## Carbothermal reduction temperature and CO pressure: a model with seven modes

### The general statement

For a pure oxide, pure carbon and a pure element, each at unit activity, and CO as the one gaseous species, an ideal gas at imposed pressure $p$, consider

$$\mathrm{MO}_n+n\,\mathrm{C}\rightarrow \mathrm{M}+n\,\mathrm{CO}.$$

Let $\Delta H>0$ and $\Delta S$ be the molar reaction enthalpy and entropy at the standard pressure $p^\circ$, both independent of temperature. Then

$$\Delta G=\Delta H-T\Delta S+nRT\ln\frac{p}{p^\circ}.$$

The reduction temperature $T_r$ is the temperature at which $\Delta G=0$:

$$T_r=\frac{\Delta H}{\Delta S-nR\ln(p/p^\circ)},\qquad \frac{1}{T_r}=\frac{\Delta S}{\Delta H}-\frac{nR}{\Delta H}\ln\frac{p}{p^\circ}.\tag{1}$$

A positive $T_r$ requires a positive denominator. Reduction is then favoured above $T_r$, because $\Delta G$ falls linearly with $T$.

Constant $\Delta H$ and $\Delta S$ are premises here. The following model of germanium dioxide produces them from partition functions.

### The model

One formula unit reacts according to

$$\mathrm{GeO_2}+2\,\mathrm{C}\rightarrow\mathrm{Ge}+2\,\mathrm{CO},$$

so $n=2$. The premises are these.

1. **Gas.** CO is an ideal gas of classical linear rotors of mass $m$. Its rotational levels are $BJ(J+1)$, and their sum is replaced by the classical value $k_BT/B$. The bond vibration stays in its ground state, and the electronic ground state is nondegenerate.
2. **Solids.** Atoms vibrate as independent harmonic oscillators. The solids are assigned zero volume, so their Gibbs and Helmholtz energies coincide.
3. **Modes.** The germanium atom has the same three frequencies in the oxide and in the element, so its modes cancel. The two oxygen atoms supply six classical modes and the two carbon atoms supply one, all of angular frequency $\omega$. The other five carbon modes stay in their ground states.

The reaction therefore exchanges seven classical oscillators for two gas molecules. Let $E>0$ be the energy of the products minus that of the reactants, without the thermal energy of translation, rotation and the classical modes. Zero-point energies of the modes held in their ground states are included in $E$.

### Solution in closed form

The partition function of one gas molecule in volume $V$ is

$$q=V\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}\frac{k_BT}{B}.$$

For $N$ indistinguishable molecules with $pV=Nk_BT$, the thermal part of the chemical potential is

$$\mu=-k_BT\ln\frac{q}{N}=-k_BT\ln\left[\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}\frac{(k_BT)^2}{Bp}\right].$$

The argument of the logarithm grows as $T^{7/2}$. A classical oscillator has the partition function $k_BT/\hbar\omega$ and the free energy $-k_BT\ln(k_BT/\hbar\omega)$. Seven such free energies are subtracted, since the modes belong to the reactants. Per formula unit,

$$\Delta g=E+2\mu+7k_BT\ln\frac{k_BT}{\hbar\omega}.$$

The two molecules contribute $-7k_BT\ln T$ and the seven modes contribute $+7k_BT\ln T$. These terms cancel, which leaves

$$\Delta g=E-2k_BT\ln\frac{p^*}{p},\qquad p^*=\left(\frac{2\pi m\hbar\omega}{h^2}\right)^{3/2}\frac{(\hbar\omega)^2}{B}.\tag{2}$$

The pressure $p^*$ does not depend on temperature. For $p<p^*$, setting $\Delta g=0$ gives

$$T_r=\frac{E}{2k_B\ln(p^*/p)},\qquad \frac{1}{T_r}=\frac{2k_B}{E}\ln\frac{p^*}{p}.\tag{3}$$

For $p\ge p^*$, equation (2) gives $\Delta g\ge E>0$ at every positive temperature, and the model has no reduction temperature.

### Comparison with the general statement

Writing $\ln(p^*/p)=\ln(p^*/p^\circ)-\ln(p/p^\circ)$ in (2) and multiplying by $N_A$ identifies

$$\Delta H=N_AE,\qquad \Delta S=2R\ln\frac{p^*}{p^\circ}.$$

Both are constants. Inserting them in (1) with $n=2$ reproduces (3). The slope of $1/T_r$ against $\ln(p/p^\circ)$ is $-2R/\Delta H=-2k_B/E$.

The pressure $p^*$ is the point at which the straight line, continued to high pressure, reaches $1/T_r=0$. The ratio of two reduction temperatures,

$$\frac{T_r(p)}{T_r(p^\circ)}=\frac{\ln(p^*/p^\circ)}{\ln(p^*/p)},$$

does not contain $E$. The energy sets the temperature scale, while $p^*$ sets the relative effect of pressure.

### Numbers at reduced CO pressure

Take $m$ = 28 amu and $p^\circ$ = 10⁵ Pa. The assumed model parameters are $E$ = 3.6 eV, $\hbar\omega$ = 40 meV and $B$ = 0.25 meV. The temperatures below are therefore results of the model, not measured properties of GeO₂.

Equation (2) gives $p^*$ = 2.86 × 10¹⁴ Pa. The corresponding molar quantities are $\Delta H$ = 347 kJ/mol and $\Delta S$ = 362 J/(mol K). Equation (3) then yields:

| CO pressure (Pa) | $T_r$ (K) | $1/T_r$ (1/K) |
|---|---|---|
| 10⁵ | 959.4 | 0.0010423 |
| 10⁴ | 867.6 | 0.0011526 |
| 10³ | 791.9 | 0.0012628 |
| 100 | 728.3 | 0.0013730 |

At 100 Pa CO, reduction to germanium is favoured above 728 K. Lowering the pressure from $p^\circ$ to this value lowers the reduction temperature by 231 K.

Each tenfold reduction in pressure adds the same amount, $(2k_B/E)\ln 10$ = 1.102 × 10⁻⁴ 1/K, to $1/T_r$. The slope against $\ln(p/p^\circ)$ is −4.787 × 10⁻⁵ 1/K.

Three straight lines of different slope run towards a common zero at $p^*$, and the line for the smallest $E$ is the steepest. They show $1/T_r$ from equation (3), continued far above $p^\circ$, against the CO pressure on a logarithmic axis for $E$ = 2.7, 3.6 and 4.5 eV. The other parameters are held at $m$ = 28 amu, $\hbar\omega$ = 40 meV and $B$ = 0.25 meV.

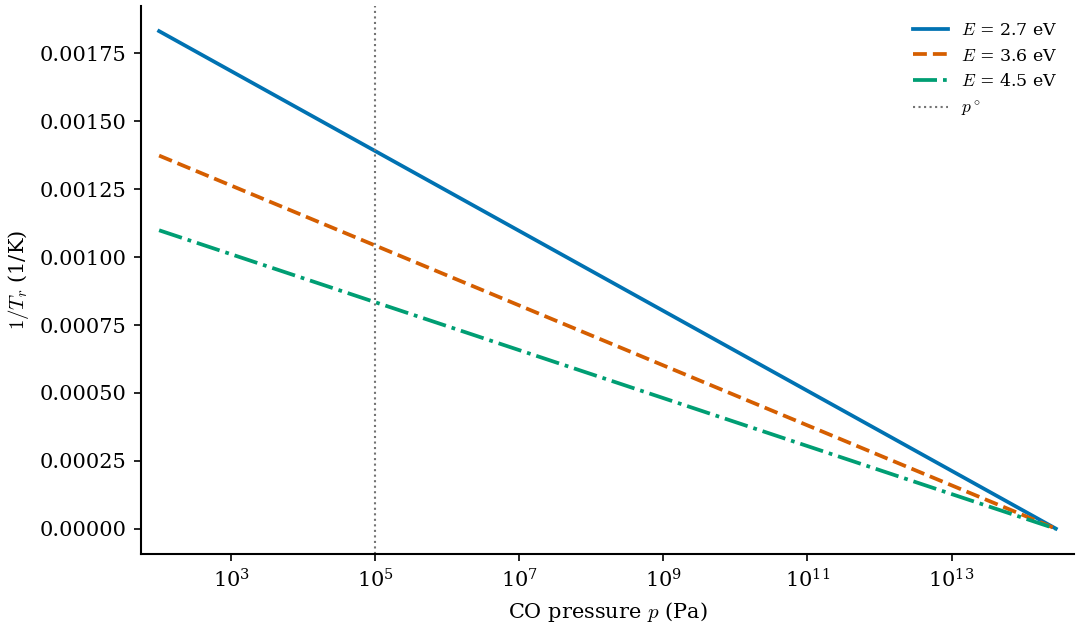

### Why seven modes give a straight line

Let the reaction remove $g$ classical modes instead of seven, with $E$, $\omega$ and the gas unchanged. The powers of temperature no longer cancel unless $g=7$:

$$\Delta g=E-2k_BT\ln\frac{p^*}{p}-(7-g)k_BT\ln\frac{k_BT}{\hbar\omega}.$$

The Gibbs–Helmholtz relation gives the reaction enthalpy per formula unit,

$$\Delta h=-T^2\left[\frac{\partial(\Delta g/T)}{\partial T}\right]_p=E+(7-g)k_BT.$$

The reaction heat capacity is thus $(7-g)k_B$. Each CO molecule contributes $7k_B/2$ at constant pressure, and each lost mode removes $k_B$. One CO molecule would need three and a half modes for cancellation; two molecules need seven. 

Along the equilibrium line,

$$\ln\frac{p}{p^*}=-\frac{E}{2k_BT_r}+\frac{7-g}{2}\ln\frac{k_BT_r}{\hbar\omega}.$$

Differentiation with respect to $1/T_r$ and inversion give

$$\frac{d(1/T_r)}{d\ln(p/p^\circ)}=-\frac{2k_B}{E+(7-g)k_BT_r}=-\frac{2k_B}{\Delta h(T_r)}.\tag{4}$$

The local slope is set by the reaction enthalpy at $T_r$. It is constant along the line when $g=7$.

For $g=6$, the same parameters give $T_r$ = 722.7 K at 100 Pa. The local slope is −4.706 × 10⁻⁵ 1/K there and −4.682 × 10⁻⁵ 1/K at $p^\circ$. The magnitude is larger at the lower pressure because $T_r$, and with it $\Delta h$, is smaller. The six-mode line is curved; the seven-mode line is the straight line of (1).